# Finite lines in the Ohmic spin-boson model

The Ohmic description of a qubit in a waveguide replaces the modes of the line by a continuum. We drop this assumption for a double-island charge qubit between two junction arrays and derive the shift of the renormalised splitting.

## 1. Model

Premises:

- The qubit has two degenerate charge states, $\sigma_z=\pm1$, with an extra Cooper pair on the left or right island. Tunnelling splits them by $\hbar\Delta$. The temperature is zero.
- Each array is a linear, dispersionless line of $N$ cells, with inductance $L$ and ground capacitance $C$ per cell and impedance $Z=\sqrt{L/C}$. Modes above a sharp cut-off $\omega_c$ are discarded.
- The qubit end of each line is a voltage antinode. The far ends are both open ($s=1$, zero total charge) or both grounded ($s=1/2$).
- The coupling is $\beta q_e\sigma_z(V_L-V_R)$, with end voltages $V_{L,R}$, elementary charge $q_e$ and capacitive divider ratio $\beta$.

The mode frequencies are

$$\omega_n=(n+s)\,\omega_0,\qquad \omega_0=\frac{\pi}{N\sqrt{LC}},\qquad n=0,\dots,M-1 .$$

We place the cut-off midway between the last mode kept and the first discarded: $\omega_c=(M+s-\tfrac12)\,\omega_0$.

A cosine mode with end voltage $V$ stores the electric energy $NCV^2/4$. Equating its mean to $\hbar\omega_n/4$ gives the zero-point variance $\hbar\omega_n/(NC)$. The symmetric combination of the two lines decouples. The antisymmetric one, with operators $b_n$, contributes twice this variance to $V_L-V_R$. Hence

$$\frac{H}{\hbar}=-\frac{\Delta}{2}\sigma_x+\sum_n\omega_n b_n^\dagger b_n+\frac{\sigma_z}{2}\sum_n g_n\,(b_n+b_n^\dagger), \tag{1}$$

$$g_n^2=2\alpha\,\omega_n\omega_0,\qquad \alpha=\frac{2\beta^2Z}{R_Q},\qquad R_Q=\frac{h}{4q_e^2}.$$

The spectral density is defined as $J(\omega)=\pi\sum_n g_n^2\,\delta(\omega-\omega_n)$.

## 2. Where the continuum enters

Take the Silbey–Harris trial state $\big(|{\uparrow}\rangle|{-f}\rangle+|{\downarrow}\rangle|f\rangle\big)/\sqrt2$, where $|f\rangle$ is a coherent state with real amplitudes $f_n$. All results for the renormalised splitting $\Delta_r$ below refer to this state. Its energy is

$$\frac{E}{\hbar}=-\frac{\Delta_r}{2}+\sum_n(\omega_nf_n^2-g_nf_n),\qquad \Delta_r\equiv\Delta\langle -f|f\rangle=\Delta\,e^{-2\sum_n f_n^2}.$$

Setting $\partial E/\partial f_n=0$ gives $f_n=g_n/[2(\omega_n+\Delta_r)]$, so

$$\Delta_r=\Delta\,e^{-\alpha S},\qquad S=\omega_0\sum_{n=0}^{M-1}\frac{\omega_n}{(\omega_n+\Delta_r)^2}. \tag{2}$$

Equation (2) holds for any length. The continuum assumption is the replacement $\omega_0\sum_n\to\int_0^{\omega_c}d\omega$. It is used twice.

**Emission.** The replacement gives $J(\omega)=2\pi\alpha\omega$. For $\alpha\ll1$ and $\Delta<\omega_c$, the golden rule yields $\Gamma=J(\Delta)/2=\pi\alpha\Delta$. In a finite line the bath correlation function, proportional to $\sum_n g_n^2e^{-i\omega_nt}$, repeats up to a sign after the round trip $2\pi/\omega_0$. The replacement removes this echo.

**Renormalisation.** The sum in (2) becomes

$$S_\infty=\ln\Big(1+\frac{\omega_c}{\Delta_r}\Big)-\frac{\omega_c}{\omega_c+\Delta_r}=\ln\frac{\omega_c}{\Delta_r}-1+\frac{2\Delta_r}{\omega_c}+\dots \tag{3}$$

In the scaling limit $\Delta_r\ll\omega_c$ we drop $2\Delta_r/\omega_c$. Then $\Delta_r=\Delta(e\Delta_r/\omega_c)^\alpha$, whose nonzero solution for $\alpha<1$ is

$$\Delta_\infty=\Delta\Big(\frac{e\Delta}{\omega_c}\Big)^{\alpha/(1-\alpha)}. \tag{4}$$

For $e\Delta<\omega_c$ this vanishes as $\alpha\to1$: the Cooper pair localises.

For a continuum and $\Delta\ll\omega_c$, bosonisation maps (1) onto the anisotropic Kondo model. Its Toulouse point, $\alpha=1/2$, marks the onset of overdamping of $\langle\sigma_z(t)\rangle$. We take $\Delta_\infty$ as the Kondo scale and define the cloud length, in cells, as $\xi=1/(\Delta_\infty\sqrt{LC})$.

The summand of (2) peaks at $\omega_n=\Delta_r$. Replacing the sum by an integral therefore requires the spacing $\omega_0$ to be small against the *renormalised* splitting. The expansion parameter is

$$\frac{\omega_0}{\Delta_\infty}=\frac{\pi\xi}{N}.$$

## 3. Dropping the assumption

Put $y=\Delta_r/\omega_0$ and split each term of $S$:

$$\frac{n+s}{(n+s+y)^2}=\frac{1}{n+s+y}-\frac{y}{(n+s+y)^2}.$$

Both parts sum in terms of the digamma function $\psi$:

$$S=G_{s+M}(y)-G_s(y),\qquad G_s(y)=\psi(s+y)+y\,\psi'(s+y)=\frac{d}{dy}\big[y\,\psi(s+y)\big]. \tag{5}$$

For $\omega_0,\Delta_r\ll\omega_c$, the upper end gives $G_{s+M}=\ln(\omega_c/\omega_0)+2\Delta_r/\omega_c+\dots$, with the same cut-off term as (3). Drop that term again. Then

$$S=\ln\frac{\omega_c}{\Delta_r}-1-R_s(y),\qquad R_s(y)\equiv G_s(y)-\ln y-1 .$$

Insert this in (2), take the logarithm and subtract the continuum equation:

$$(1-\alpha)\ln\frac{\Delta_r}{\Delta_\infty}=\alpha\,R_s\Big(\frac{\Delta_r}{\omega_0}\Big). \tag{6}$$

Equation (6) holds for any ratio $\omega_0/\Delta_r$.

**Uniqueness.** The root is unique if $\alpha yG_s'(y)<1$ for all $y>0$. Here $G_s'=2\sum_{n\ge0}(n+s)/(n+s+y)^3$. Writing $2/x^3=\int_0^\infty t^2e^{-xt}dt$ turns $yG_s'$ into an average, with weight $ye^{-yt}$, of $u^2/\sinh^2u$ (open) or $u^2\cosh u/\sinh^2u$ (grounded), where $u=t/2$. Neither function exceeds 1.17, so the root is unique for $\alpha$ below 0.855.

**First correction.** For large $y$,

$$\psi(s+y)\simeq\ln y+\frac{B_1(s)}{y}-\frac{B_2(s)}{2y^2}+\frac{B_3(s)}{3y^3}+O(y^{-4}),$$

with Bernoulli polynomials $B_k$. Multiply by $y$ and differentiate. The $B_1$ term becomes a constant and drops out, so there is no correction of order $1/N$. Since $B_3(1)=B_3(\tfrac12)=0$,

$$R_s(y)=\frac{B_2(s)}{2y^2}+O(y^{-4}),\qquad B_2(1)=\frac16,\qquad B_2(\tfrac12)=-\frac1{12}.$$

To leading order, set $\Delta_r=\Delta_\infty$ on the right of (6):

$$\boxed{\;\frac{\Delta_r-\Delta_\infty}{\Delta_\infty}\simeq\frac{\alpha}{1-\alpha}\Big(\frac{\pi\xi}{N}\Big)^2\times\begin{cases}+1/12&\text{open}\\-1/24&\text{grounded}\end{cases}\;} \tag{7}$$

The premises are $\alpha<1$, $\omega_0\ll\Delta_\infty\ll\omega_c$ and a small relative shift. The far end fixes the sign. The factor $1/(1-\alpha)$ comes from self-consistency: a larger $\Delta_r$ reduces the displacements $f_n$, which raises $\Delta_r$ further.

**No localisation at finite length.** Each term of $S$ decreases with $\Delta_r$, so $S$ is below its value $\psi(M+s)-\psi(s)$ at $\Delta_r=0$. For every $\alpha>0$,

$$\Delta_r>\Delta\,e^{-\alpha[\psi(M+s)-\psi(s)]}\simeq\Delta\Big(\frac{e^{\psi(s)}\,\omega_0}{\omega_c}\Big)^{\alpha}, \tag{8}$$

where the last form needs $M\gg1$. At fixed $\omega_c$ this floor falls as $N^{-\alpha}$. Localisation at $\alpha=1$ thus requires $N\to\infty$.

## 4. Size in a model circuit

Assume the following model parameters:

- Arrays: $L=$ 2.5 nH, $C=$ 0.1 fF and $N=$ 4000 cells per line.
- Bare splitting: $\Delta/2\pi=$ 2 GHz.
- Cut-off: $\omega_c/2\pi=$ 20 GHz, treated as a continuous parameter in (4) and (6).

They give $Z/R_Q=$ 0.775 and $\omega_0/2\pi=$ 250 MHz. We vary $\alpha$ through $\beta$. The last four columns list $\Delta_r/\Delta_\infty-1$ in per cent, from the first correction (7) and from the root of (6).

| $\alpha$ | $\beta$ | $\Delta_\infty/2\pi$ (MHz) | $\omega_0/\Delta_\infty$ | open, (7) | open, (6) | grounded, (7) | grounded, (6) |
|---|---|---|---|---|---|---|---|
| 0.1 | 0.254 | 1730 | 0.144 | 0.0193 | 0.0192 | −0.00966 | −0.00956 |
| 0.3 | 0.440 | 1140 | 0.218 | 0.170 | 0.168 | −0.0852 | −0.0833 |
| 0.5 | 0.568 | 544 | 0.460 | 1.76 | 1.63 | −0.881 | −0.806 |
| 0.7 | 0.672 | 95.7 | 2.61 | 133 | 47.4 | −66.3 | −15.5 |

**Toulouse point.** At $\alpha=1/2$ the cloud spans 585 cells. The splitting shifts by 1.63 % for open ends and by −0.806 % for grounded ends. Equation (7) overestimates both magnitudes by about a tenth.

The plot below shows the shift against the line length $N$ at $\alpha=1/2$, from the root of (6) and from the first correction (7), with $L$, $C$, $\Delta$ and $\omega_c$ fixed at the values above. Open ends raise the splitting and grounded ends lower it, and for long lines both shifts approach the $1/N^2$ law (7). Near and below $N=\pi\xi\approx$ 1840 cells, where the mode spacing $\omega_0$ equals $\Delta_\infty$, the first correction clearly overestimates both magnitudes.

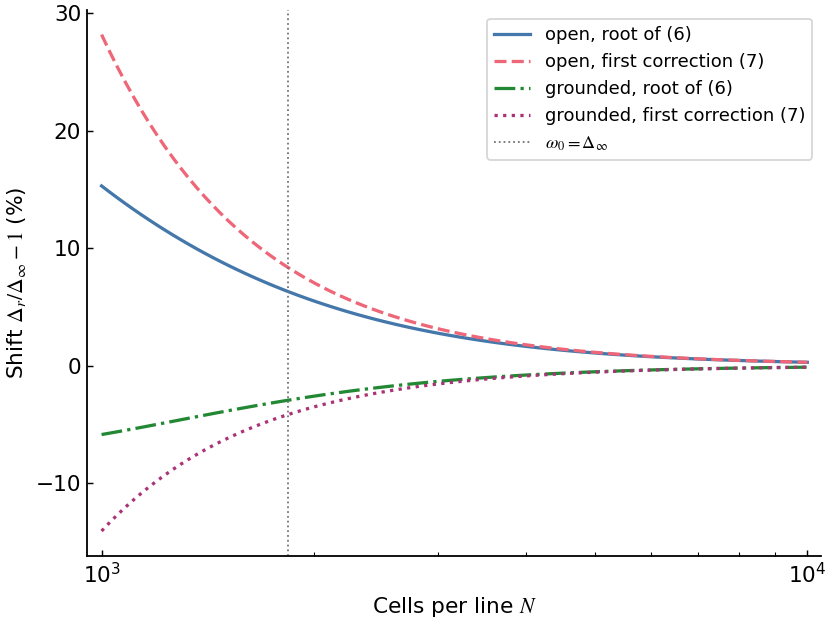

**Comparison with the cut-off term.** Keeping $2\Delta_r/\omega_c$ in (3) gives, by the same linearisation, a relative shift $-2\alpha\Delta_\infty/[(1-\alpha)\omega_c]$. At $\alpha=1/2$ this is −5.44 %. It is larger in magnitude than the finite-length shift, but independent of $N$ and $s$.

To isolate the length effect without the scaling limit, solve (2) with $M=$ 80 modes. Compare with the continuum root from the unexpanded (3), using the cut-off that belongs to each termination. At $\alpha=1/2$ the shifts are 1.72 % (open) and −0.843 % (grounded), within a tenth of the values from (6).

**Stronger coupling.** At $\alpha=$ 0.7 the spacing $\omega_0$ exceeds $\Delta_\infty$, violating a premise of (7). The first correction then overestimates the shift from (6) by more than a factor of two. At $\alpha=1$, where (4) tends to zero, the floor (8) with the same $M$ keeps $\Delta_r/2\pi$ above 13.9 MHz (open) or 3.51 MHz (grounded).

**Required length.** By (7), open lines reproduce the continuum Kondo scale to a small relative error $\eta$ when

$$N>\pi\xi\sqrt{\frac{\alpha}{12(1-\alpha)\,\eta}} .$$

An error of 1 % requires 5300 cells per line at $\alpha=1/2$, and 4.6 × 10⁴ cells at $\alpha=$ 0.7.